Residual staircase slope under interpoly leakage

I want the rate at which the saturated threshold voltage of a floating-gate cell follows the control-gate voltage once the electrons entering through the tunnel layer are balanced by electrons leaving through the interpoly layer.

1. Premises and conventions

Layer 1 is the tunnel layer between channel and floating gate, with thickness t₁. Layer 2 is the interpoly layer between floating gate and control gate, with thickness t₂. During programming the control gate is at V_CG > 0, and the channel and every other electrode are at 0 V. The floating gate has potential V_FG and charge Q, so stored electrons mean Q < 0.

I take these premises:

(a) All capacitances are constant. C_CG couples the floating gate to the control gate, C_T is the total floating-gate capacitance, and a = C_CG/C_T, with 0 < a < 1.

(b) Each layer carries a uniform average field and no trapped charge. Potential drops in the electrodes and work-function differences are set to zero. Hence

E₁ = V_FG/t₁,  E₂ = (V_CG − V_FG)/t₂.

(c) For positive fields the current magnitudes are

I_i = S_i A_i E_i² exp(−B_i/E_i),  i = 1, 2,

where the areas S_i and the coefficients A_i and B_i are positive and independent of voltage.

(d) The control gate stays at each level of the staircase until the two currents balance.

Both electron flows run toward the control gate: layer 1 fills the floating gate and layer 2 empties it. Therefore

dQ/dt = I₂ − I₁.

2. From charge to threshold voltage

The floating-gate charge is the sum of capacitance times potential difference over all electrodes:

Q = C_CG (V_FG − V_CG) + (C_T − C_CG) V_FG = C_T V_FG − C_CG V_CG.

Dividing by C_T gives

V_FG = a V_CG + Q/C_T.  (1)

I define the threshold voltage V_T as the control-gate voltage that brings the floating gate to a fixed potential V* at read, with fixed voltages on the other electrodes. Those voltages add a constant K to the charge balance:

Q = C_T V* − C_CG V_T − K.

Let V_T0 be the threshold at Q = 0. Subtracting the balance at Q = 0 from the balance at Q removes V* and K:

V_T = V_T0 − Q/C_CG.  (2)

From (1), Q = C_T (V_FG − a V_CG). I put this into (2) and use C_T/C_CG = 1/a:

V_T = V_T0 + V_CG − V_FG/a.  (3)

Here V_CG and V_FG are the programming values, and V_T is the threshold read afterwards with the same Q.

Equation (3) also supplies the leakage-free reference. If I₂ = 0 and V_FG returns to the same value at the end of every step, the last term is constant and V_T rises by the full control-gate step. That slope is 1. The residual slope is what replaces it when layer 2 conducts and balance is reached.

3. The balance exists, is unique and is stable

The logarithm of the current law is

ln I_i = ln(S_i A_i) + 2 ln E_i − B_i/E_i.

Its derivative with respect to the field is

g_i = d ln I_i/dE_i = 2/E_i + B_i/E_i² > 0.  (4)

So each current rises with its own field. At fixed V_CG, let V_FG go from 0 to V_CG. Then E₁ rises from zero and E₂ falls to zero, so I₁ − I₂ rises continuously from a negative to a positive value. It vanishes at one point, which I call V_sat.

For a small departure δ = V_FG − V_sat, equation (1) at constant V_CG gives C_T dδ/dt = dQ/dt = I₂ − I₁. To first order in δ the field changes are δ/t₁ in layer 1 and −δ/t₂ in layer 2. With the common balance current I,

C_T dδ/dt = −I (g₁/t₁ + g₂/t₂) δ.

The departure decays with the time constant

τ = C_T / [I (g₁/t₁ + g₂/t₂)].

Premise (d) therefore describes approach to a stable state, and near balance it requires a dwell time long compared with τ.

4. Differentiating the balance

At saturation I₁ = I₂, hence ln I₁ = ln I₂ at every V_CG. When V_CG changes by dV_CG, both logarithms must change equally:

g₁ dE₁ = g₂ dE₂.  (5)

The two layer voltages add up to the control-gate voltage:

dV_CG = t₁ dE₁ + t₂ dE₂.

From (5), dE₂ = (g₁/g₂) dE₁. Substitution gives

dV_CG = (t₁ + t₂ g₁/g₂) dE₁.

Since dV_sat = t₁ dE₁, the fraction of the control-gate step that appears on the floating gate is

r = dV_sat/dV_CG = t₁ g₂/(t₁ g₂ + t₂ g₁).  (6)

Differentiating (3) along the saturated states and inserting (6), I obtain

dV_Tsat/dV_CG = 1 − (1/a) t₁ g₂/(t₁ g₂ + t₂ g₁).  (7)

This is the residual staircase slope. The areas and the coefficients A_i do not appear explicitly, but they help to set the fields at which g₁ and g₂ are evaluated.

5. Sign of the slope

Because 0 < r < 1, the slope lies between 1 − 1/a and 1. It is negative when r > a: the floating gate then gains more potential per step than capacitive coupling alone supplies, so by (1) its charge becomes more positive from step to step.

A negative slope is distinct from a negative threshold shift. Let ρ = V_sat/V_CG. Equation (3) gives

V_Tsat − V_T0 = V_CG (1 − ρ/a),

so electrons are stored when ρ < a. To compare r with ρ, I write h_i = E_i g_i = 2 + B_i/E_i. Then

r/(1 − r) = t₁ g₂/(t₂ g₁) = [t₁ E₁/(t₂ E₂)] (h₂/h₁) = [ρ/(1 − ρ)] (h₂/h₁).

Thus r > ρ when h₂ > h₁. The logarithmic balance gives

B₂/E₂ − B₁/E₁ = ln[S₂ A₂ E₂²/(S₁ A₁ E₁²)],

so this requires S₂ A₂ E₂² > S₁ A₁ E₁². A negative slope with stored electrons needs ρ < a < r, and hence needs this inequality.

6. Asperities as a reduced interpoly B

I now let asperities on the upper surface of the floating gate raise the local field to γE₂, with γ ≥ 1, over a fraction f of the area S₂. The rest of S₂ carries no current in this model. If the local emission law has coefficients A and B, then

I₂ = f S₂ A (γE₂)² exp[−B/(γE₂)] = S₂ (fγ²A) E₂² exp[−(B/γ)/E₂].

This has the form of premise (c), with

A₂ = fγ²A,  B₂ = B/γ.  (8)

Field enhancement thus lowers B₂. I choose f = 1/γ², which keeps A₂ = A, so that the asperities enter through B₂ alone. The tunnel layer has A₁ = A and B₁ = B. The capacitances keep their planar values.

7. Numerical illustration

The model cell has assumed thicknesses t₁ = 8 nm and t₂ = 12 nm and an assumed area ratio s = S₂/S₁ = 3. Both layers have the same permittivity, and no other electrode couples to the floating gate. The parallel-plate capacitances are then proportional to S₁/t₁ and S₂/t₂, so

a = s t₁/(s t₁ + t₂) = 0.667.

With this a, equation (7) becomes

dV_Tsat/dV_CG = t₂ (s g₁ − g₂)/[s (t₁ g₂ + t₂ g₁)],

and the slope is negative when g₂/g₁ > s.

I set V_CG = 16 V and assume B₁ = 25 V/nm. With A₁ = A₂ the balance to be solved for V_FG is

E₁² exp(−B₁/E₁) = s E₂² exp(−B₂/E₂).

I solve it for a smooth interface and for two assumed reduced values of B₂.

Smooth interface, B₂ = B₁, γ = 1:
E₁ = 0.816 V/nm, E₂ = 0.789 V/nm
g₂/g₁ = 1.07
V_Tsat − V_T0 = 6.21 V
slope = 0.377

Moderate asperities, B₂ = 15 V/nm, γ = 1.67:
E₁ = 1.05 V/nm, E₂ = 0.631 V/nm
g₂/g₁ = 1.68
V_Tsat − V_T0 = 3.35 V
slope = 0.208

Strong asperities, B₂ = 6 V/nm, γ = 4.17:
E₁ = 1.43 V/nm, E₂ = 0.378 V/nm
g₂/g₁ = 3.49
V_Tsat − V_T0 = −1.20 V
slope = −0.0488

In the moderate case I raise V_CG by one step of 0.5 V and solve the balance again. The saturated threshold rises by 104 mV, while the slope at the lower voltage times the step gives 104 mV. The leakage-free reference of section 2 would give 500 mV.

Moderate asperities lower both the saturated threshold shift and the residual slope of this model cell, and both remain positive. Strong asperities make both negative: the balance leaves net positive charge on the floating gate, and a further upward step lowers the saturated threshold.

B₂ is varied in the plot of the residual slope, with V_CG = 16 V, B₁ = 25 V/nm, A₁ = A₂, t₁ = 8 nm, t₂ = 12 nm and s = 3 held fixed. The slope falls steadily as B₂ is reduced and changes sign between the values for moderate and strong asperities.

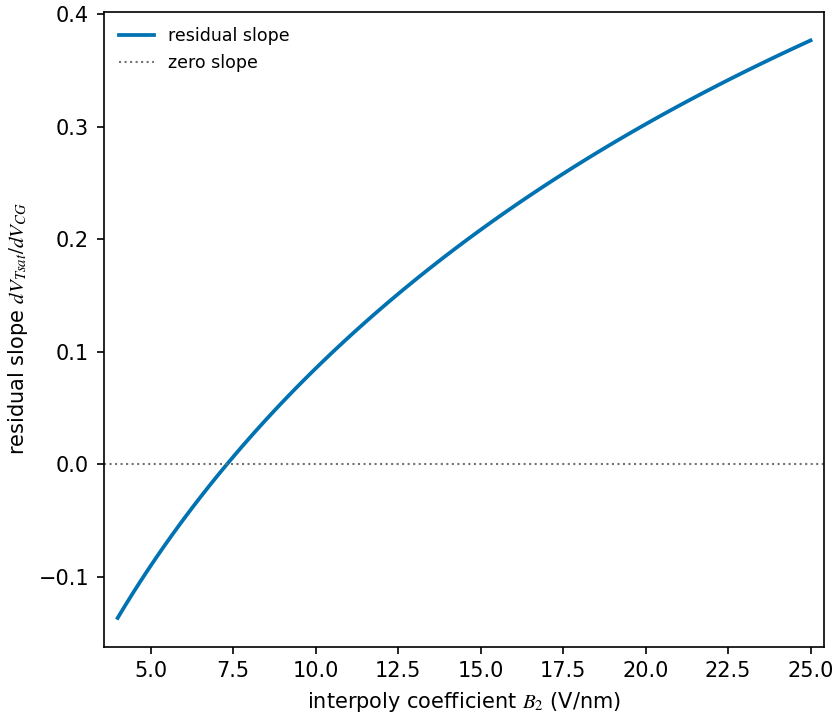

